\section{Response of the Landau levels of a rhombohedral stack}

In the model defined below, a rhombohedral (ABC) stack of $J$ graphene layers in a perpendicular magnetic field has a Landau level at zero energy with $4J$ states per flux quantum. A gap $E_g$ separates it from the nearest other level. We start from a tetralayer and ask how the zero level and the gap respond when we (a) double the field, (b) strengthen the interlayer hopping, (c) add a fifth layer, (d) cut the bond between the middle layers, or (e) apply a potential difference between the layers. Each answer is first predicted from the structure of the spectrum and then calculated.

\subsection*{The model and its zero modes}

Layer $j=1,\dots,J$, with $J\ge2$, has sublattices $\mathrm{A}_j$ and $\mathrm{B}_j$. The model has two hoppings: $\gamma_0$ within a layer, which enters through the Dirac velocity $v$, and $\gamma_1>0$ between $\mathrm{B}_j$ and $\mathrm{A}_{j+1}$. We take independent electrons of charge $-e$, two uncoupled valleys in the continuum description, no disorder and no Zeeman energy. For a field $B>0$ along $z$, the kinetic momentum obeys $[\pi_x,\pi_y]=-i\hbar eB$. Define
\begin{equation}
\ell=\sqrt{\frac{\hbar}{eB}},\qquad
a=\frac{\ell\,(\pi_x-i\pi_y)}{\sqrt2\,\hbar},\qquad
\Delta=\frac{\sqrt2\,\hbar v}{\ell},\qquad
x=\frac{\Delta}{\gamma_1}.
\end{equation}
Then $[a,a^\dagger]=1$ and $x^2\propto B/\gamma_1^2$. Each eigenstate $|n\rangle$ of $a^\dagger a$ occurs once per flux quantum, that is, $eB/h$ times per unit area. In the valley that we label $+$,
\begin{equation}
H=\Delta\sum_{j=1}^{J}a^\dagger|\mathrm{A}_j\rangle\langle\mathrm{B}_j|
+\gamma_1\sum_{j=1}^{J-1}|\mathrm{B}_j\rangle\langle\mathrm{A}_{j+1}|+\text{h.c.}
\label{eq:H}
\end{equation}
In valley $-$, the operators $a$ and $a^\dagger$ are interchanged. The relabelling $\mathrm{A}_j\leftrightarrow\mathrm{B}_{J+1-j}$ restores Eq.~\eqref{eq:H}, so the two valleys have the same spectrum, with the order of the layers reversed.

For an integer $N\ge0$, put the amplitude $\alpha_j$ on the state $|N-j+1\rangle$ of $\mathrm{A}_j$ and the amplitude $\beta_j$ on the state $|N-j\rangle$ of $\mathrm{B}_j$, omitting states of negative index. Every basis state belongs to one value of $N$, and $H$ does not mix different values. The eigenvalue problem becomes that of a finite chain:
\begin{equation}
E\beta=Q\alpha,\qquad E\alpha=Q^{T}\beta,\qquad
(Q\alpha)_j=t_j\alpha_j+\gamma_1\alpha_{j+1},
\label{eq:chain}
\end{equation}
where $t_j=\Delta\sqrt{N-j+1}$ and $\alpha_{J+1}=0$. The positive energies are the singular values of $Q$. Reversing the sign of $\beta$ turns a solution of energy $E$ into one of energy $-E$.

For $N\ge J$, the matrix $Q$ is square with determinant $t_1\cdots t_J\neq0$, so there is no zero mode. For $N\le J-1$, the chain has $N+1$ sites of type A and $N$ of type B, and $Q$ has rank $N$. There is then one zero mode, with $\beta=0$ and $\alpha_{j+1}=-t_j\alpha_j/\gamma_1$. Its weight on layer $j$ is
\begin{equation}
w_j\propto x^{2(j-1)}\frac{N!}{(N-j+1)!},\qquad j=1,\dots,N+1,
\label{eq:w}
\end{equation}
normalised to $\sum_jw_j=1$. The $J$ orbitals $N=0,\dots,J-1$, two valleys and two spins give $4J$ zero modes per flux quantum, or an areal density
\begin{equation}
n_0=4J\,\frac{eB}{h}.
\label{eq:n0}
\end{equation}
Since the spectrum is symmetric, neutrality corresponds to a half-filled zero level. With the Fermi level in the gap above or below it, the excess electron density is $n_e=\pm2J\,eB/h$. At zero temperature the St\v{r}eda formula then gives $|\sigma_{xy}|=e\,|\partial n_e/\partial B|=2J\,e^2/h$.

\subsection*{The levels of nonzero energy}

For the bilayer and $N\ge2$, the chain has four sites and hoppings $\Delta\sqrt N$, $\gamma_1$, $\Delta\sqrt{N-1}$. Its secular equation is
\begin{equation}
E^4-\left[\gamma_1^2+(2N-1)\Delta^2\right]E^2+N(N-1)\Delta^4=0,
\end{equation}
with the roots
\begin{equation}
E^2=\frac12\left[\gamma_1^2+(2N-1)\Delta^2\mp\sqrt{\gamma_1^4+2(2N-1)\gamma_1^2\Delta^2+\Delta^4}\right].
\label{eq:bilayer}
\end{equation}
For $Nx^2\ll1$ the lower root gives $E=\pm\hbar\omega_c\sqrt{N(N-1)}$, where $\omega_c=eB/m$ and $m=\gamma_1/(2v^2)$.

For general $J$ and $N\ge J$, back substitution gives $(Q^{-1})_{ik}=(-1)^{k-i}G_{ik}$, where $G_{ik}=0$ for $i>k$ and
\begin{equation}
G_{ik}=\frac{\gamma_1^{\,k-i}}{t_i\,t_{i+1}\cdots t_k}\qquad(i\le k).
\label{eq:G}
\end{equation}
The signs can be absorbed into the basis vectors. The lowest positive energy of chain $N$ is therefore $E_N=1/\|G\|$, where $\|G\|$ is the largest singular value of $G$, the maximum of $p^TGq$ over unit vectors $p$ and $q$. No entry of $G$ is negative, so the maximum is reached with vectors that have no negative components. This gives a \emph{comparison rule}: increasing entries of $G$, or enlarging $G$ by further rows and columns, cannot raise $E_N$.

The rule identifies the gap. Raising $N$ lowers the entries of $G$, so $E_N\ge E_J$ for $N>J$. Next, the matrix $G$ of a thinner stack, taken at $N$ equal to its number of layers, is the lower right corner of the matrix $G$ for $J$ layers at $N=J$. Its lowest level thus lies at or above $E_J$. Finally, for $0<N<J$ the matrix $Q$ is that of such an $N$-layer stack with one column added, and an added column cannot lower its singular values. Hence $E_g=E_J$.

To find the size of $E_N$, sum over the $J$ positive energies of the chain:
\begin{equation}
\sum_{E>0}\frac1{E^2}=\sum_{i\le k}G_{ik}^2
=G_{1J}^2\left[1+\frac{t_1^2+t_J^2}{\gamma_1^2}+O(x^4)\right].
\end{equation}
The two correction terms come from $G_{2J}$ and $G_{1,J-1}$. As $x\to0$ at fixed $N$, the chain separates into two end sites and $J-1$ dimers, so $J-1$ of the positive energies tend to $\gamma_1$. Their share of the sum is of order $x^{2J}$. With $t_1^2+t_J^2=(2N-J+1)\Delta^2$ we obtain
\begin{equation}
E_N=\gamma_1x^J\sqrt{N(N-1)\cdots(N-J+1)}
\left[1-\frac{2N-J+1}{2}\,x^2+O(x^4)\right].
\label{eq:EN}
\end{equation}
The leading term is proportional to $B^{J/2}$. Setting $N=J$ gives the gap,
\begin{equation}
E_g=\sqrt{J!}\;\gamma_1x^J\left[1-\frac{J+1}{2}\,x^2+O(x^4)\right].
\label{eq:gap}
\end{equation}

\subsection*{The reference tetralayer}

Take $J=4$ and $B=5$~T, with the assumed model parameters $v$ = 1.0 × 10⁶~m/s and $\gamma_1=400$~meV. All numbers below belong to this model. We have $\Delta=81.1$~meV and $x^2=0.0411$. The zero level has 16 states per flux quantum, so $n_0$ = 1.93 × 10¹²~cm$^{-2}$, and $|\sigma_{xy}|=8e^2/h$ in the adjacent gaps.

The leading term of Eq.~\eqref{eq:gap} is 3.32~meV, and the $x^2$ correction lowers it to 2.975~meV. Diagonalising the eight-site chain of Eq.~\eqref{eq:chain} gives $E_g=2.979$~meV. In what follows, $x$ keeps its reference value, and $r$ is the ratio of the new gap to this one.

\subsection*{(a) The field is doubled}

\emph{Reasoning.} The entry $G_{ik}$ has between one and four factors $t_j\propto\sqrt B$ in its denominator. Doubling $B$ divides each nonzero entry by a factor between $\sqrt2$ and 4. By the comparison rule the gap grows, with $\sqrt2\le r\le4$ at any starting field. For small $x$ the corner entry $G_{14}$ dominates, which puts $r$ near the upper bound. The negative correction in Eq.~\eqref{eq:gap} doubles with the field, so through order $x^2$
\begin{equation}
r\simeq4\left(1-\tfrac52x^2\right)=3.59.
\end{equation}
The number of zero modes per flux quantum follows from counting sites and does not change.

\emph{Calculation.} Diagonalisation at 10~T gives a gap of 10.6~meV, so $r=3.57$. By Eq.~\eqref{eq:n0} the zero level now holds 3.87 × 10¹² states per cm$^2$. Suppose that it was just full before the change and that $n_e$ is held fixed. The excess of 8 electrons per flux quantum becomes 4, so 12 of the 16 states are occupied and the Fermi level has moved from the gap into the zero level.

\subsection*{(b) The interlayer hopping is strengthened}

\emph{Reasoning.} Let $\gamma_1\to s\gamma_1$ with $s=1.1$. The entry $G_{ik}$ is multiplied by $s^{k-i}$, which lies between 1 and $s^3$. The stronger hopping therefore lowers the gap, with $s^{-3}\le r\le1$. The sign can be read from the chain: the low level couples the two end sites through three dimers, and each dimer contributes an energy denominator $\gamma_1$. Since $x^2$ becomes $x^2/s^2$, Eq.~\eqref{eq:gap} predicts
\begin{equation}
r\simeq s^{-3}\left[1+\tfrac52x^2\left(1-s^{-2}\right)\right]=0.765.
\end{equation}
The zero modes stay at zero energy. By Eq.~\eqref{eq:w}, the smaller value of $x$ draws those with $N\ge1$ toward the outer layer.

\emph{Calculation.} The gap becomes 2.28~meV, so $r=0.766$. A rise of 10\% in $\gamma_1$ has lowered it by 23\%. The weight of the $N=3$ zero mode outside layer 1, in valley $+$, falls from 11.8\% to 9.84\%.

\subsection*{(c) A fifth layer is added}

\emph{Reasoning.} The chain $N=4$ gains a ninth site and acquires a zero mode. The degeneracy rises from 16 to 20, and $|\sigma_{xy}|$ in the adjacent gaps rises from $8e^2/h$ to $10e^2/h$. The gap now belongs to the chain $N=5$, whose matrix $G$ contains that of the tetralayer as a corner. Thus $r\le1$ at any field. The ratio of Eq.~\eqref{eq:gap} for $J=5$ and $J=4$ is
\begin{equation}
r\simeq\sqrt5\,x\left(1-\tfrac12x^2\right)=0.444.
\end{equation}

\emph{Calculation.} The ten-site chain gives a gap of 1.32~meV, so $r=0.443$, and $n_0$ rises to 2.42 × 10¹²~cm$^{-2}$. The leading factor $\sqrt5\,x$ reaches unity at $B=\gamma_1^2/(10\hbar ev^2)=24.3$~T and would suggest that the effect reverses there. The comparison rule excludes a reversal, and diagonalising both chains at that field gives a pentalayer gap that is 0.834 times the tetralayer gap.

The figure compares the tetralayer and pentalayer gaps from diagonalisation with the leading terms of Eq.~\eqref{eq:gap}, as functions of $B$ at fixed $v=1.0 \times 10^{6}$~m/s and $\gamma_1=400$~meV. At low field the gaps approach these power laws, $B^2$ and $B^{5/2}$, and they fall increasingly below them as the field grows. The two leading terms cross at 24.3~T, but the calculated pentalayer gap stays below that of the tetralayer throughout.

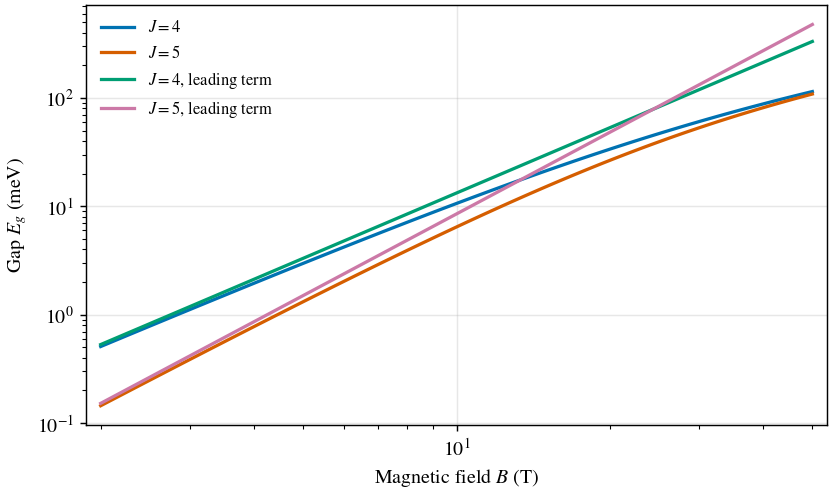

\subsection*{(d) The middle bond is cut}

\emph{Reasoning.} Set the hopping between $\mathrm{B}_2$ and $\mathrm{A}_3$ to zero. The stack separates into two bilayers with 8 zero modes each, so the degeneracy remains 16. The gap becomes that of a bilayer, which by the argument of (c) cannot be smaller than that of the tetralayer. Its leading power of the field drops from $B^2$ to $B$, so the effect is large when $x$ is small:
\begin{equation}
r\simeq\frac{1+x^2}{\sqrt{12}\,x^2}=7.31.
\end{equation}

\emph{Calculation.} The bilayer mass is $m=0.0352\,m_e$, where $m_e$ is the free-electron mass, and the low-field gap is $\sqrt2\,\hbar\omega_c=23.3$~meV. The lower root of Eq.~\eqref{eq:bilayer} at $N=2$ gives 22.0~meV, so $r=7.38$.

The table collects the four responses. In each case the prediction with the $x^2$ term lies within 2\% of the calculated ratio.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $r$, leading term & $r$, with $x^2$ term & $r$, calculated & Zero modes\\
\hline
(a) field doubled & 4 & 3.59 & 3.57 & 16\\
(b) $\gamma_1\to s\gamma_1$ & 0.751 & 0.765 & 0.766 & 16\\
(c) fifth layer & 0.454 & 0.444 & 0.443 & 20\\
(d) middle bond cut & 7.02 & 7.31 & 7.38 & 16\\
\hline
\end{tabular}
\end{center}

\subsection*{(e) The layers are biased}

\emph{Reasoning.} Changes (a) to (d) leave a Hamiltonian that connects A sites to B sites and has no on-site terms, which is the premise of the zero-mode count. Now give the electrons in layer $j$ the potential energy $V_j=u\,[\,j-(J+1)/2\,]$, where $u>0$ is the actual step between neighbouring layers. In valley $+$ the zero modes lie mainly on layer 1 and move down. In valley $-$ they lie mainly on layer $J$ and move up by the same amount. Orbitals of larger $N$ extend further into the stack, so for small $x$ they move less.

The potential conserves $N$, so nondegenerate perturbation theory applies within each chain. For $N<J$ and small $x$, the other levels of the chain lie near $\pm\gamma_1$. The expansion parameter is therefore $u/\gamma_1$, even when $u$ is comparable to $E_g$. To first order, Eq.~\eqref{eq:w} gives the energies in valley $+$:
\begin{equation}
\varepsilon_N=u\left(\sum_j j\,w_j-\frac{J+1}{2}\right)
=u\left[-\frac{J-1}{2}+Nx^2+O(x^4)\right].
\label{eq:bias}
\end{equation}
Reversing the sign of $\beta$ maps $H+V$ to $-(H-V)$. Hence $\varepsilon_N$ is odd in $u$, and the next term is of order $u^3$. For the tetralayer we predict a splitting of $3u$ between the two $N=0$ levels, independent of the field. Within each valley the four orbitals should spread over about $3x^2u$, which is proportional to $B$.

\emph{Calculation.} For $u=2$~meV, the energies in valley $+$ are as follows, in meV.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $u(-\tfrac32+Nx^2)$ & Eq.~\eqref{eq:bias} with full $w_j$ & Diagonalisation\\
\hline
0 & $-3.000$ & $-3.000$ & $-3.000$\\
1 & $-2.918$ & $-2.921$ & $-2.921$\\
2 & $-2.835$ & $-2.836$ & $-2.836$\\
3 & $-2.753$ & $-2.744$ & $-2.744$\\
\hline
\end{tabular}
\end{center}

Valley $-$ has the opposite energies. The two $N=0$ levels are 6~meV apart, and the orbital spread is 0.256~meV, against the predicted 0.247~meV. The bias thus resolves the 16-fold zero level into eight spin-degenerate levels, four below zero energy and four above.